# Margin comments on the Morse oscillator: limits and scaling

**Premises.** Two nuclei of reduced mass $m$ move nonrelativistically, without rotation, in the potential

$$V=D\,(1-e^{-ax})^2,\qquad x=r-r_e,\qquad D,a>0.$$

The wavefunction $\psi$ is $r$ times the radial function. We let $x$ cover the whole real line, with $\int|\psi|^2dx=1$, and compute the resulting weight at $r<0$ below.

**One number fixes the shape.** The four quantities $m,D,a,\hbar$ contain three independent dimensions and leave one dimensionless group,

$$\lambda=\frac{\sqrt{2mD}}{a\hbar}.$$

Each moment $\langle x^j\rangle$ is therefore $a^{-j}$ times a function of $\lambda$. The energy unit is $\varepsilon=\hbar^2a^2/2m=D/\lambda^2$, and the harmonic frequency is $\omega=a\sqrt{2D/m}$.

**Where the polynomials enter.** With $z=2\lambda e^{-ax}$ and $E=D-\varepsilon s^2$, the Schrödinger equation becomes

$$z^2\psi''+z\psi'+(\lambda z-z^2/4-s^2)\psi=0.$$

Substituting $\psi=z^se^{-z/2}w$ gives $zw''+(2s+1-z)w'+(\lambda-s-\tfrac12)w=0$. Decay at both ends requires $s>0$ and a terminating series for $w$, so for $n=0,1,\dots$

$$\psi_n=N_nz^se^{-z/2}L_n^{(2s)}(z),\qquad s=\lambda-n-\tfrac12>0.$$

No state is bound for $\lambda\le\tfrac12$.

**Why the norm contains $2s$.** Since $|dx|=dz/(az)$, the weight is $z^{2s-1}e^{-z}$. Expanding $L_n^{(2s)}=\sum_{j=0}^nL_j^{(2s-1)}$ in the polynomials orthogonal under this weight gives

$$\frac{a}{N_n^2}=\sum_{j=0}^n\frac{\Gamma(j+2s)}{j!}=\frac{\Gamma(n+2s+1)}{n!\,2s},\qquad N_n^2=\frac{a\,n!\,2s}{\Gamma(2\lambda-n)}.$$

**All ground-state moments at once.** For $n=0$ put $k=2\lambda-1$. The probability element is $z^{k-1}e^{-z}dz/\Gamma(k)$, whence

$$\langle e^{tax}\rangle=(2\lambda)^t\,\frac{\Gamma(k-t)}{\Gamma(k)},\qquad t<k.$$

Differentiating the logarithm at $t=0$ gives the extension and the variance, with $\Psi$ the digamma function:

$$\langle x\rangle=\frac{\ln2\lambda-\Psi(2\lambda-1)}{a},\qquad \sigma^2=\frac{\Psi'(2\lambda-1)}{a^2}.$$

The cumulant of $ax$ of order $j\ge2$ is $(-1)^j\Psi^{(j-1)}(k)$.

**Large $\lambda$.** Combine $\Psi(y-1)=\Psi(y)-1/(y-1)$ with $\Psi(y)=\ln y-1/(2y)-1/(12y^2)+\dots$ at $y=2\lambda$:

$$\langle x\rangle=\frac{3}{4a\lambda}\left[1+\frac{13}{36\lambda}+O(\lambda^{-2})\right],$$

$$\sigma^2=\frac{1}{2a^2\lambda}\left[1+\frac{3}{4\lambda}+O(\lambda^{-2})\right].$$

The leading variance equals the harmonic value $\hbar/2m\omega$. The density in $x$ peaks at $z=k$, where $ax=\ln(2\lambda/k)\simeq1/(2\lambda)$. At leading order, two thirds of the extension is thus displacement of the peak and one third is asymmetry about it.

**Near threshold.** For $k\to0$, the series $\Psi(k)=-1/k-\gamma+\pi^2k/6+\dots$, with Euler's constant $\gamma$, gives

$$a\langle x\rangle=\frac1k+\gamma+\left(1-\frac{\pi^2}{6}\right)k+O(k^2),$$

$$a^2\sigma^2=\frac1{k^2}+\frac{\pi^2}{6}+O(k).$$

The binding energy is $B=D-E_0=\varepsilon k^2/4$. Both $\langle x\rangle$ and $\sigma$ therefore diverge as $\hbar/\sqrt{8mB}$, the decay length of the density tail $e^{-akx}$.

**Where the regimes meet.** The leading terms of $a\langle x\rangle$, namely $3/(4\lambda)$ and $1/(2\lambda-1)$, cross at $\lambda=3/2$, which is also the threshold of the second level. Both equal $1/2$ there, against the full value 0.676. A second marker is $\langle x\rangle=\sigma$: the extension exceeds the width near threshold and is smaller at large $\lambda$. Solving numerically gives equality at $\lambda$ = 0.972.

The ground-state extension $a\langle x\rangle$ and width $a\sigma$ are plotted against $\lambda$, their only parameter, on logarithmic axes, together with the two leading terms of the extension. Each term approaches the full curve from below in its own limit, and both fall short where they cross at $\lambda=3/2$. Extension and width diverge together toward threshold, but beyond $\lambda$ = 0.972 the extension drops below the width, eventually falling as $\lambda^{-1}$ against $\lambda^{-1/2}$.

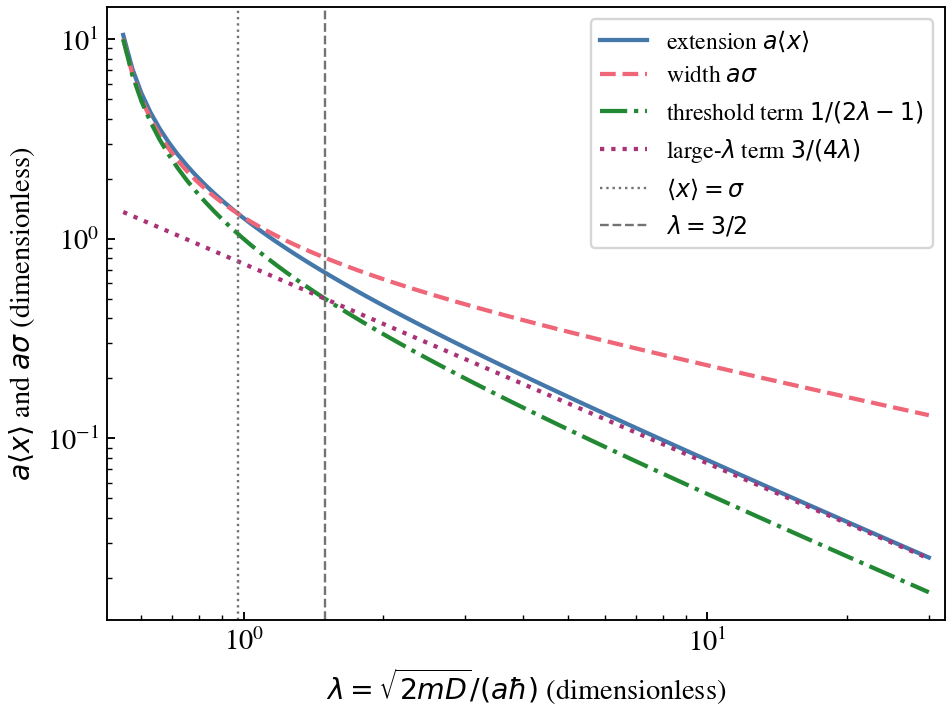

**One parameter at a time.** At large $\lambda$, the leading extension is $3\hbar/(4\sqrt{2mD})$, independent of $a$. Threshold values, marked by a subscript $c$, follow from $\lambda=\tfrac12$. With the other two parameters fixed, $k+1$ equals $\sqrt{D/D_c}$, $\sqrt{m/m_c}$ or $a_c/a$, which gives these leading behaviours:

| Threshold | $\langle x\rangle$ near it | Large $\lambda$ | Scaling of $\langle x\rangle$ | Scaling of $\sigma$ |
|---|---|---|---|---|
| $D_c=\hbar^2a^2/8m$ | $2D_c/[a(D-D_c)]$ | $D\gg D_c$ | $D^{-1/2}$ | $D^{-1/4}$ |
| $m_c=\hbar^2a^2/8D$ | $2m_c/[a(m-m_c)]$ | $m\gg m_c$ | $m^{-1/2}$ | $m^{-1/4}$ |
| $a_c=\sqrt{8mD}/\hbar$ | $1/(a_c-a)$ | $a\ll a_c$ | $a^0$ | $a^{-1/2}$ |

The harmonic limit takes $\lambda\to\infty$ at fixed $m$ and $\omega$. The width then stays finite while $\langle x\rangle\simeq\tfrac34\sqrt{\hbar/(m\omega\lambda)}$ vanishes.

**Where $r_e$ enters.** A second group, $ar_e$, sets the weight at $r<0$. In terms of the upper incomplete gamma function,

$$P=\frac{\Gamma(k,z_0)}{\Gamma(k)},\qquad z_0=2\lambda e^{ar_e}.$$

At fixed $\lambda$, Taylor expansion for small $ar_e$ and integration by parts for large $ar_e$ give, respectively,

$$P\simeq\frac{\Gamma(k,2\lambda)-(2\lambda)^ke^{-2\lambda}\,ar_e}{\Gamma(k)},\qquad P\simeq\frac{z_0^{k-1}e^{-z_0}}{\Gamma(k)}\left[1+\frac{k-1}{z_0}\right].$$

As $\lambda\to\infty$, the cumulants of $x/\sigma$ of order $j\ge3$ fall as $\lambda^{1-j/2}$ and its mean as $\lambda^{-1/2}$. At fixed $r_e/\sigma$, therefore, $P\to\tfrac12\operatorname{erfc}[r_e/(\sqrt2\,\sigma)]$, and the crossover lies at $r_e\sim\sigma$.

**Numbers for a model of H₂.** Assume $D$ = 4.7 eV, $a$ = 1.9 Å⁻¹ and $r_e$ = 0.74 Å for both isotopes; the results belong to this model. The reduced mass is half the atomic mass, given as 1.008 amu for ¹H and 2.014 amu for ²H.

| Quantity | ¹H₂ model | ²H₂ model |
|---|---|---|
| $\lambda$ | 17.72 | 25.05 |
| Bound levels | 18 | 25 |
| $E_0$ (eV) | 0.262 | 0.186 |
| $\langle x\rangle$, leading term (Å) | 0.02228 | 0.01576 |
| $\langle x\rangle$, two terms (Å) | 0.02273 | 0.01599 |
| $\langle x\rangle$, digamma formula (Å) | 0.02274 | 0.01599 |
| $\sigma$ (Å) | 0.0903 | 0.0755 |

Both models lie on the large-$\lambda$ side of the two crossovers in $\lambda$. For ¹H₂ the weight at $r<0$ is 8.9 × 10⁻²⁹, and the zero-point extension is 3.07 % of $r_e$, or 0.252 of the width. The ratio of the extensions, light to heavy, is 1.422. The $m^{-1/2}$ law gives 1.414, and its first correction, the factor $1+\tfrac{13}{36}(\lambda_{\rm light}^{-1}-\lambda_{\rm heavy}^{-1})$, raises this to 1.422.